# Surface scattering with an octahedral Fermi surface: a wrong average and its repair

## Model and question

The conduction electrons form a degenerate gas with the assumed dispersion

$$\varepsilon(\mathbf k)=\frac{\hbar v}{\sqrt3}\left(|k_x|+|k_y|+|k_z|\right),$$

where the components of $\mathbf k$ refer to the cube axes. The Fermi surface is a regular octahedron with eight flat faces of equal area $S$. Every electron on face $a$ moves at the same speed $v$ along the face normal $\mathbf n_a=(\pm1,\pm1,\pm1)/\sqrt3$, and we label a face by its three signs. Transport is semiclassical and linear in the field. Bulk scattering has a single relaxation time $\tau$ and mean free path $L=v\tau$.

The film has thickness $d$ and unit normal $\mathbf m$. The electric field $E$ points along a unit vector $\mathbf t$ in the film plane. Each face then has two direction cosines, one along the field and one toward the surfaces:

$$u_a=\mathbf n_a\cdot\mathbf t,\qquad \mu_a=|\mathbf n_a\cdot\mathbf m|.$$

Angle brackets denote the plain mean over the eight faces. Products of different components of $\mathbf n_a$ average to zero, and each squared component equals 1/3, so

$$\langle u^2\rangle=\frac13\quad\text{for every direction }\mathbf t.\tag{1}$$

A surface reflects a fraction $p$ of the electrons specularly, conserving their energy and their wave vector parallel to the surface. It scatters the rest diffusely. The planes (001) and (110) are mirror planes of the octahedron, so reflection there keeps $u_a$ and reverses the normal velocity. The plane (111) is not a mirror plane: it maps the direction $(1,1,-1)$ onto $(1,1,-5)/3$, which is no face normal. Every (111) result below is therefore stated for $p=0$.

We want the relative excess of the film resistivity $\rho$ over the bulk value $\rho_0$. To first order in $L/d$ we write it as

$$\Delta=\frac{\rho}{\rho_0}-1=(1-p)\,K\,\frac Ld,\tag{2}$$

and seek the coefficient $K$.

The working example is a tungsten (001) film 20 nm thick. We represent it by the assumed octahedron, an assumed mean free path of 5 nm and fully diffuse surfaces, with an assumed specular fraction $p$ = 0. All numbers below belong to this model and are not properties of tungsten. There are three questions:

1. What is the excess of the blanket (001) film?
2. What would a (111) or (110) film of the same thickness give?
3. What is the excess of a line of width $w$ = 20 nm, cut from the (001) film along $[1\bar10]$, whose sidewalls are (110) planes with the same $p$?

## The wrong attempt

**This attempt is wrong. One of its steps is faulty, and its conclusions must not be used.**

**Step 1.** An electron on face $a$ crosses the film in a time $d/(v\mu_a)$, so it strikes a surface at the rate $v\mu_a/d$.

**Step 2.** A fraction $1-p$ of these strikes erases the drift that the electron has gained from the field. Relative to the bulk scattering rate $v/L$, the added rate in a thick film is

$$r_a=(1-p)\,\mu_a\,\frac Ld.$$

**Step 3.** The eight faces hold equal numbers of states, so the relative excess is the plain mean of $r_a$:

$$K_{\rm wrong}=\langle\mu\rangle.\tag{W}$$

**Step 4.** For (001), all eight faces have $\mu=1/\sqrt3$. For (111), two faces have $\mu=1$ and six have $\mu=1/3$. For (110), four have $\mu=\sqrt{2/3}$ and four have $\mu=0$. The means are

$$K_{\rm wrong}^{(001)}=\frac1{\sqrt3},\qquad K_{\rm wrong}^{(111)}=\frac12,\qquad K_{\rm wrong}^{(110)}=\frac1{\sqrt6}.$$

**Step 5.** In the line, the (110) sidewalls add their rate to that of the top and bottom surfaces:

$$\Delta_{\rm wrong}^{\rm line}=(1-p)\left(\frac{L}{\sqrt3\,d}+\frac{L}{\sqrt6\,w}\right).$$

**The wrong answer.** The attempt gives an excess of 14.4 % for the (001) film, 12.5 % for (111) and 10.2 % for (110). It ranks (110) ahead of (111) whatever the current direction. It also predicts that patterning the (001) film into the line raises the excess to 24.6 %.

## The symptom

Equation (W) does not contain the current direction. To test it, take a (110) film with the field along $[1\bar10]$ and sort the faces into two groups.

- The faces $\pm(1,1,1)$ and $\pm(1,1,-1)$ have $\mu=\sqrt{2/3}$ and $u=0$. Their electrons strike the surfaces but move at right angles to the field, so they carry no current.
- The faces $\pm(1,-1,1)$ and $\pm(1,-1,-1)$ have $u^2=2/3$ and $\mu=0$. Their electrons carry the whole current and travel parallel to the surfaces.

No current-carrying electron reaches a surface, so the excess must vanish. The attempt predicts 10.2 %, which charges resistance to collisions of electrons that have no drift to lose.

A second check uses a spherical Fermi surface, for which the Fuchs–Sondheimer thick-film law gives $K=3/8$. On a sphere $\mu$ is uniformly distributed between 0 and 1, so (W) gives $1/2$ and fails this check too.

## The faulty line

The fault is in Step 3. Equal numbers of states do not imply equal shares of the conductivity. The field displaces the distribution on a face in proportion to $u_a$, and the displaced electrons carry current in proportion to $u_a$ again. The share of face $a$ is thus proportional to $u_a^2$.

The faces conduct in parallel. With the rates of Step 2, the ratio of film to bulk conductivity is, to first order,

$$\frac{\sigma}{\sigma_0}=\frac{\langle u^2/(1+r)\rangle}{\langle u^2\rangle}\simeq1-\frac{\langle u^2r\rangle}{\langle u^2\rangle}.$$

The normal velocity has to be averaged with the squared velocity along the current as its weight. Step 3 replaced $\langle u^2\mu\rangle$ by the product $\langle u^2\rangle\langle\mu\rangle$. The isotropy expressed by Eq. (1) fixes $\langle u^2\rangle$, but it does not make that mean of a product factorise.

## The mended derivation

### Distribution across the film

Let $z$ now measure the distance along $\mathbf m$, with the surfaces at $z=0$ and $z=d$. Write the distribution on face $a$ as $f_0+(-\partial f_0/\partial\varepsilon)\,g_a(z)$, where $f_0$ is the Fermi function. For charge $-e$, the linearised Boltzmann equation is

$$L\,(\mathbf n_a\cdot\mathbf m)\,\frac{dg_a}{dz}+g_a=-eELu_a.$$

Put $g_a=-eELu_a\,h_a(z)$, so that $h_a=1$ in the bulk. For a face whose electrons move away from the surface $z=0$,

$$L\mu_a\frac{dh_a}{dz}+h_a=1.\tag{3}$$

A face moving the opposite way with the same $\mu_a$ has the same profile with $z$ replaced by $d-z$.

Diffusely scattered electrons leave a surface with $g_a=0$. Specularly reflected electrons keep the deviation with which they arrived, and by the symmetry just noted this corresponds to $h_a(d)$. The boundary condition is therefore $h_a(0)=p\,h_a(d)$. For $p=0$ it needs no mirror partner and so covers the (111) film. The solution of Eq. (3) is

$$h_a(z)=1-\frac{1-p}{1-p\,e^{-\kappa_a}}\,e^{-z/(L\mu_a)},\qquad \kappa_a=\frac{d}{L\mu_a}.$$

In each of the three orientations, the values of $u_a$ sum to zero over the faces that share one value of $\mathbf n_a\cdot\mathbf m$. The solution therefore builds up no charge and sends no net particle flux into a surface.

Averaging over the thickness gives $1-D_a$, with the deficit

$$D_a=\frac{1-p}{\kappa_a}\,\frac{1-e^{-\kappa_a}}{1-p\,e^{-\kappa_a}}.\tag{4}$$

A face with $\mu_a=0$ has $h_a=1$ and $D_a=0$.

### Current and resistivity

Including spin, each face contributes $S/(4\pi^3\hbar v)$ states per unit volume and energy. Multiplying by $-ev u_a g_a$ and summing gives the current density along the field:

$$J(z)=\frac{e^2LS\,E}{4\pi^3\hbar}\sum_a u_a^2\,h_a(z).$$

Setting $h_a=1$ and using Eq. (1) gives $\sigma_0=2e^2LS/(3\pi^3\hbar)$ for every field direction. The bulk conductivity is isotropic.

The (001) and (111) films are isotropic in their planes because of their fourfold and threefold axes. In the (110) film, $[001]$ and $[1\bar10]$ are normal to mirror planes and are therefore principal axes. In all these cases the mean current is parallel to the field and $\rho=1/\sigma$. The thickness average of $J$ then gives

$$\frac{\sigma}{\sigma_0}=1-3\langle u^2D\rangle,\qquad \Delta=\frac{3\langle u^2D\rangle}{1-3\langle u^2D\rangle}.\tag{5}$$

For $L/d\to0$ the exponentials in Eq. (4) vanish faster than any power of $L/d$, and $D_a\to(1-p)\mu_aL/d$. This is the $r_a$ of Step 2, which confirms that step. Comparison with Eq. (2) gives

$$\boxed{K=\frac{\langle u^2\mu\rangle}{\langle u^2\rangle}=3\langle u^2\mu\rangle}\tag{6}$$

On a sphere, the mean of $u^2$ around the film normal is $(1-\mu^2)/2$. Equation (6) becomes $K=\tfrac32\int_0^1(1-\mu^2)\,\mu\,d\mu=3/8$, which recovers the Fuchs–Sondheimer coefficient.

### The four cases

**(001), any in-plane current.** All faces have $\mu=1/\sqrt3$, so the weights drop out and $K=1/\sqrt3$.

**(111), any in-plane current, $p=0$.** The two faces with $\mu=1$ move along the film normal and have $u=0$. The whole weight lies on the six faces with $\mu=1/3$, so $K=1/3$.

**(110), current along $[001]$.** All faces have $u^2=1/3$. Half of them have $\mu=\sqrt{2/3}$ and half have $\mu=0$, so $K=1/\sqrt6$.

**(110), current along $[1\bar10]$.** Every face has either $u=0$ or $\mu=0$, so $K=0$. Each product $u_a^2D_a$ in Eq. (5) vanishes as well, so in this model the excess is zero at any thickness.

### The line

In the line along $[1\bar10]$, the current is carried by the faces $\pm(1,-1,1)$ and $\pm(1,-1,-1)$. Their velocities have no component along the sidewall normal $[110]$. The other four faces do strike the sidewalls, but the field does not drive them and their $g_a$ is zero. The blanket-film solution thus satisfies the sidewall conditions unchanged, and to first order

$$\Delta^{\rm line}=(1-p)\,\frac{L}{\sqrt3\,d},$$

independent of the width.

## The size of the error

Subtracting Eq. (6) from Eq. (W) gives

$$K_{\rm wrong}-K=-3\left(\langle u^2\mu\rangle-\langle u^2\rangle\langle\mu\rangle\right).\tag{7}$$

The bracket is the covariance of $u^2$ and $\mu$ over the faces. It vanishes when either quantity is the same on all faces. That holds for $\mu$ in the (001) film and for $u^2$ in the (110) film with current along $[001]$.

The table lists the excess for the example, where $L/d$ = 0.250. The first two numerical columns are both of first order in $L/d$, so their difference is the error of the faulty average. The last column keeps the full thickness dependence of Eqs. (4) and (5).

| Geometry and current | Wrong, Eq. (W) (%) | Mended, Eq. (6) (%) | Mended, Eq. (5) (%) |
|---|---|---|---|
| (001) film, any in-plane direction | 14.4 | 14.4 | 16.8 |
| (111) film, any in-plane direction | 12.5 | 8.33 | 9.09 |
| (110) film, along $[001]$ | 10.2 | 10.2 | 11.3 |
| (110) film, along $[1\bar10]$ | 10.2 | 0 | 0 |
| Line in the (001) film, along $[1\bar10]$ | 24.6 | 14.4 | 16.8 |

**For the blanket (001) film, 20 nm thick, the error is zero.** Both averages give 14.4 % at first order, because every face has the same normal speed. Agreement on this film therefore cannot validate Step 3.

**In the comparison of orientations, the error changes the ranking.** The attempt overstates the (111) excess by a factor of 3/2, or 4.17 percentage points. It predicts that changing from (001) to (111) removes 13.4 % of the first-order excess, whereas the mended result is 42.3 %. With current along $[001]$, the (110) film has a larger excess than the (111) film, the reverse of the attempt's order.

The plot below shows the full excess of Eq. (5), divided by $L/d$, against the thickness for $L$ = 5 nm and $p$ = 0, with the coefficients of Eq. (W) as horizontal lines. As the film thickens, each curve approaches its mended coefficient $K$, which coincides with $K_{\rm wrong}$ for (001) and for (110) with current along $[001]$. The (111) curve tends to $1/3$ instead of the attempt's $1/2$ and lies below the (110) curve over the whole range shown.

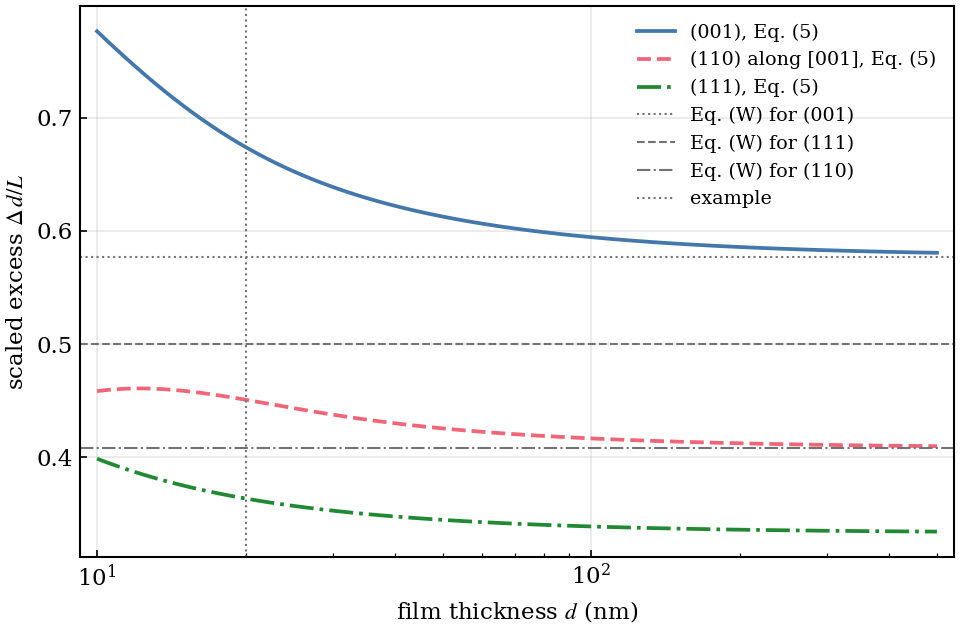

**For the line cut from the (001) film, the whole sidewall term is spurious.** At first order the ratio of the wrong to the mended excess is

$$\frac{\Delta_{\rm wrong}^{\rm line}}{\Delta^{\rm line}}=1+\frac{d}{\sqrt2\,w}.$$

At a width of 20 nm this ratio is 1.71. The attempt gives 24.6 % where the model gives 14.4 %, an error of 10.2 percentage points.